# How much weight can a 4 mm neck carry when a 450 mm ingot hangs off-centre?

A silicon test ingot hangs at rest, clear of the melt, from a round neck of diameter 4 mm and length 100 mm. I model the ingot as a rigid cylinder of diameter 450 mm and length 400 mm, with its flat upper face at the lower end of the neck. The seed chuck holds the upper end of the neck rigidly and vertically.

The ingot did not grow quite centred. With the neck unloaded and straight, the axis of the cylinder is parallel to the axis of the neck but lies 2 mm beside it.

For this model crystal I assume a fracture stress of 200 MPa, a density of 2300 kg/m³ and a Young's modulus of 150 GPa. I take $g$ = 9.81 m/s².

Weight divided by neck area gives me a stress below the fracture stress. My questions are:

1. How does the offset change the allowed weight?
2. Is 2 mm the offset that belongs in the formula?
3. Could the same neck, with the same misalignment, carry an ingot 600 mm long?

---

## Answer

In this model the neck holds the 400 mm ingot and fails under the 600 mm one. For a neck of diameter $d$ and a weight $W$ whose line of action passes the neck's centre at distance $e$, the largest tensile stress is

$$\sigma_{\max}=\frac{4W}{\pi d^2}\left(1+\frac{8e}{d}\right).$$

The distance $e$ is the one under load. It is smaller than your 2 mm, because the neck bends and lets the ingot swing back beneath it. The seven problems below derive the formula, then the offset, and then your numbers.

**Conventions.** $W$ is a force, so the mass is $W/g$. Tensile stress is positive. The $z$ axis points down. In each cross-section, $x$ and $y$ start at the centre of the neck, and $x$ points towards the line of action of the weight, so $e\ge 0$. The weight of the neck itself is left out, and the load is static.

### Problem 1: What must the stress in a cut balance?

Cut the neck with a horizontal plane. The line of action of $W$ crosses this plane at $x=e$, $y=0$. Which conditions must the normal stress $\sigma(x,y)$ in the cut satisfy?

**Solution.** Consider everything below the cut as one body. Two things act on it: the weight $W$, pointing down along the line $x=e$, and the stress in the cut. A tensile stress pulls the lower body up, with a force $\sigma\,dA$ on each area element.

The vertical forces balance if

$$\int\sigma\,dA=W.$$

Next take moments about the $y$ axis of the cut. An upward force $\sigma\,dA$ at $x$ has the lever arm $x$, and the weight has the lever arm $e$ and the opposite sense. Hence

$$\int x\,\sigma\,dA=We.$$

The weight has no lever arm about the $x$ axis, which gives

$$\int y\,\sigma\,dA=0.$$

The off-centre weight therefore acts on the cut like a centred weight $W$ together with a bending moment $M=We$.

### Problem 2: How is the stress distributed?

The three conditions of Problem 1 do not fix a function of two variables. Add these premises: the neck is homogeneous, isotropic and linearly elastic, it is free of thermal and residual stress, the stress in it is uniaxial along the neck, and plane cross-sections stay plane. Find $\sigma(x,y)$ in terms of the area $A$ and the second moment $I=\int x^2\,dA$.

**Solution.** Two neighbouring cross-sections that stay plane can move apart and tilt against each other. The length of a fibre between them is then a linear function of its position, and so is its strain:

$$\varepsilon=\alpha+\beta x+\gamma y.$$

With uniaxial stress, $\sigma=Y\varepsilon$, where $Y$ is Young's modulus. The stress is linear too:

$$\sigma=a+bx+cy.$$

The section is a circle about the origin, so by symmetry

$$\int x\,dA=\int y\,dA=\int xy\,dA=0,\qquad \int y^2\,dA=\int x^2\,dA=I.$$

Insert the linear stress into the three conditions. Each of them keeps one coefficient:

$$aA=W,\qquad bI=We,\qquad cI=0.$$

The result is

$$\sigma(x)=\frac{W}{A}+\frac{We\,x}{I}.$$

Young's modulus has dropped out. For a given $e$, a stiff neck and a compliant neck of the same diameter carry the same stress. The modulus returns in Problem 6, where it helps to determine $e$.

### Problem 3: What are $A$ and $I$ for a round neck?

Evaluate both integrals for a circle of diameter $d$ and write out the stress.

**Solution.** Use polar coordinates with $x=r\cos\varphi$ and $dA=r\,dr\,d\varphi$. The area is

$$A=\int_0^{2\pi}d\varphi\int_0^{d/2}r\,dr=2\pi\cdot\frac{d^2}{8}=\frac{\pi d^2}{4}.$$

For the second moment, the angular integral of $\cos^2\varphi$ over a full turn is $\pi$:

$$I=\int_0^{2\pi}\cos^2\varphi\,d\varphi\int_0^{d/2}r^3\,dr=\pi\cdot\frac{d^4}{64}=\frac{\pi d^4}{64}.$$

The ratio needed for the bending term is

$$\frac{A}{I}=\frac{\pi d^2}{4}\cdot\frac{64}{\pi d^4}=\frac{16}{d^2}.$$

Taking $W/A$ out of the stress of Problem 2 gives

$$\sigma(x)=\frac{4W}{\pi d^2}\left(1+\frac{16\,e\,x}{d^2}\right).$$

### Problem 4: Where is the stress largest, and how large is it?

Find the largest and the smallest stress in the section. For which offsets is part of the section compressed?

**Solution.** For $e>0$ the stress rises with $x$. The largest $x$ in the circle is $d/2$, at the rim point nearest to the line of action. There

$$\frac{16e}{d^2}\cdot\frac d2=\frac{8e}{d},$$

so that

$$\boxed{\sigma_{\max}=\frac{4W}{\pi d^2}\left(1+\frac{8e}{d}\right)}$$

For $e=0$ the bracket is 1 and the whole section carries the mean stress $4W/(\pi d^2)$, so the formula covers this case as well.

At the opposite rim point, $x=-d/2$, the stress takes its smallest value:

$$\sigma_{\min}=\frac{4W}{\pi d^2}\left(1-\frac{8e}{d}\right).$$

This is negative for $e>d/8$. Up to $e=d/8$ no part of the section is compressed. At $e=d/8$ the stress is zero on one side and twice the mean on the other. The offset thus has to be compared with one eighth of the neck diameter. The diameter of the ingot does not enter this comparison.

### Problem 5: How much weight is allowed?

Let the neck break when its largest tensile stress reaches the fracture stress $\sigma_f$. Find

- (a) the allowed weight at a given offset $e$,
- (b) the allowed offset at a given weight,
- (c) the effect of a small change of neck diameter on the allowed weight at fixed $e$.

**Solution.** (a) At fixed $e$, $\sigma_{\max}$ is proportional to $W$. Setting $\sigma_{\max}=\sigma_f$ and solving for the weight gives

$$\boxed{W_{\text{allowed}}=\frac{\pi d^2\sigma_f}{4\,(1+8e/d)}}$$

A centred weight could reach $W_0=\pi d^2\sigma_f/4$. The offset reduces this by the factor $d/(d+8e)$.

(b) Solve the same equation for $e$:

$$e_{\text{allowed}}=\frac d8\left(\frac{\pi d^2\sigma_f}{4W}-1\right)=\frac d8\left(\frac{W_0}{W}-1\right).$$

This is positive for $W<W_0$. A weight above $W_0$ breaks the neck even when it is centred.

(c) Multiply numerator and denominator of the allowed weight by $d$:

$$W_{\text{allowed}}=\frac{\pi\sigma_f}{4}\,\frac{d^3}{d+8e}.$$

The logarithmic derivative is

$$\frac{d}{W_{\text{allowed}}}\frac{\partial W_{\text{allowed}}}{\partial d}=3-\frac{d}{d+8e}=2+\frac{8e}{d+8e}.$$

It equals 2 for a centred weight and approaches 3 as $e/d$ grows. A neck that is one percent thicker therefore carries between two and three percent more, to first order in the change.

### Problem 6: Which offset does the hanging ingot have?

Let $e_0$ be the horizontal distance from the neck axis to the ingot's centre of mass while the neck is unloaded and straight. The centre of mass lies a distance $\ell$ below the lower end of the neck. The neck has length $L$, and its upper end is clamped vertically. Find the offset $e$ at the lower end once the ingot hangs freely.

Treat the ingot as rigid and $L$ and $\ell$ as unchanged by the load. Keep terms of first order in the slope of the neck. The axial force is then $W$ at every height, and the premises of Problem 2 are used for each section down to the lower end.

**Solution.** Measure $z$ from the clamp. Let $u(z)$ be the sideways displacement of the neck axis, counted positive towards the side on which the centre of mass lies. The line of action is a vertical line at some fixed position $X$, so the offset at height $z$ is

$$w(z)=X-u(z).$$

*Bending.* A cross-section turns with the axis of the neck. A point at distance $x$ from the axis is thereby shifted along $z$ by $-x\,u'$, which produces the strain $-x\,u''$. According to Problem 2 the bending strain is $Ww\,x/(YI)$. Equating the two gives

$$u''=-\frac{W}{YI}\,w.$$

Since $w''=-u''$, the offset obeys

$$w''=k^2w,\qquad k=\sqrt{\frac{W}{YI}}=\frac{8}{d^2}\sqrt{\frac{W}{\pi Y}}.$$

*Upper end.* The clamp requires $u'(0)=0$, hence $w'(0)=0$. The solution is $w(z)=w_0\cosh kz$.

*Lower end.* The ingot turns with the end of the neck. To first order, this moves its centre of mass sideways by $\ell\,u'(L)=-\ell\,w'(L)$ relative to that end. The offset there is

$$w(L)=e_0-\ell\,w'(L).$$

Inserting the solution yields

$$w_0\left(\cosh kL+k\ell\sinh kL\right)=e_0.$$

The offset grows from the clamp downwards, as $\cosh kz$ does. The lower end is therefore the most heavily stressed section, and its offset $e=w(L)=w_0\cosh kL$ belongs in the formula of Problem 4:

$$\boxed{e=\frac{e_0}{1+k\ell\tanh kL}}$$

*Check with a short neck.* For $kL\to0$, $\tanh kL$ may be replaced by $kL$, and the denominator becomes $1+W\ell L/(YI)$. The same follows directly. A uniform moment $We$ turns the end of the neck by the angle $WeL/(YI)$, the centre of mass swings back by $\ell$ times this angle, and $e=e_0-\ell\,WeL/(YI)$ has the same solution.

*Check with a rigid neck.* For $Y\to\infty$, $k$ goes to zero and $e=e_0$.

### Problem 7: Does the 4 mm neck hold the 450 mm ingot?

Apply the results to your ingot of length $H$ = 400 mm and to the longer one of 600 mm. Then find the largest misalignment $e_0$ that each of them tolerates.

**Solution.** *Weight.* A cylinder of diameter $D$ and density $\rho$ has

$$W=\rho g\,\frac{\pi D^2}{4}\,H,\qquad \ell=\frac H2.$$

For your ingot the mass is 146 kg and the weight is 1.44 kN. The mean stress in the neck is 114 MPa. This is the value below 200 MPa that you found.

*Offset under load.* Problem 6 gives $k$ = 27.6 m⁻¹ and $k\ell\tanh kL$ = 5.47. The unloaded offset of 2 mm shrinks to

$e$ = 0.309 mm.

This is less than $d/8$ = 0.500 mm, so by Problem 4 no part of the neck is compressed. The slope at the lower end has the magnitude $k\,e\tanh kL$ = 0.00846. Its square, which sets the order of the dropped terms, is below one thousandth.

*Stress and allowed weight.* The formulas of Problems 4 and 5 now give the following values for the two ingots.

| Quantity | $H$ = 400 mm | $H$ = 600 mm |
|---|---|---|
| Weight $W$ (kN) | 1.44 | 2.15 |
| Mean stress (MPa) | 114 | 171 |
| Offset under load $e$ (mm) | 0.309 | 0.180 |
| Factor $1+8e/d$ | 1.62 | 1.36 |
| Largest stress (MPa) | 185 | 233 |
| Allowed weight at this $e$ (kN) | 1.55 | 1.85 |

The 400 mm ingot weighs less than the allowed 1.55 kN, which corresponds to a mass of 158 kg. The neck holds it. The 600 mm ingot swings back further and has the smaller offset, but its weight exceeds the allowed value. The neck breaks, although the mean stress is still below the fracture stress.

The largest stress crosses the fracture stress between the two ingot lengths, while the mean stress is below it at both. The two stresses are plotted against the ingot length $H$, with the offset under load recalculated at each length. The unloaded offset stays at 2 mm, the neck at 4 mm diameter and 100 mm length, and the ingot diameter at 450 mm.

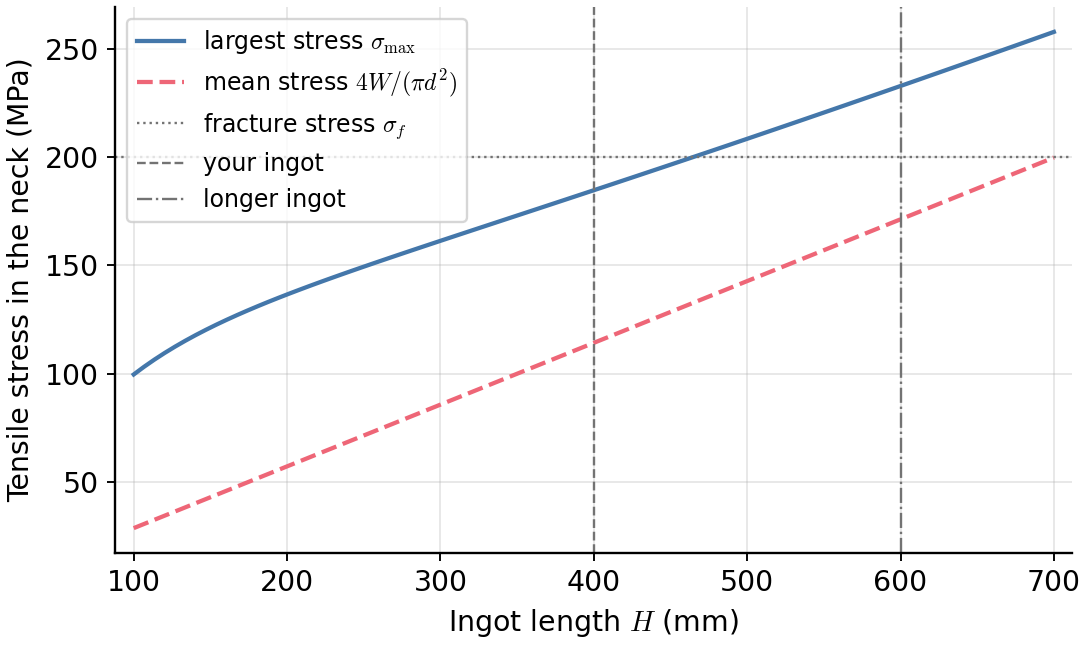

*What the unloaded offset would have predicted.* Putting $e$ = 2 mm into the stress formula gives 571 MPa for the 400 mm ingot. That is above the fracture stress and would wrongly predict failure in this model. The answer to your second question is therefore no: 2 mm is $e_0$, and the formula needs $e$.

*Tolerable misalignment.* At a given weight, $e$ is proportional to $e_0$. Combining Problem 5(b) with Problem 6 gives

$$e_{0,\text{allowed}}=\frac d8\left(\frac{\pi d^2\sigma_f}{4W}-1\right)\left(1+k\ell\tanh kL\right).$$

For the 400 mm ingot this is 2.43 mm, which is more than your 2 mm. For the 600 mm ingot it is 0.930 mm. With the assumed fracture stress, density and modulus, the same 4 mm neck can carry the longer ingot if the unloaded misalignment is kept below that value.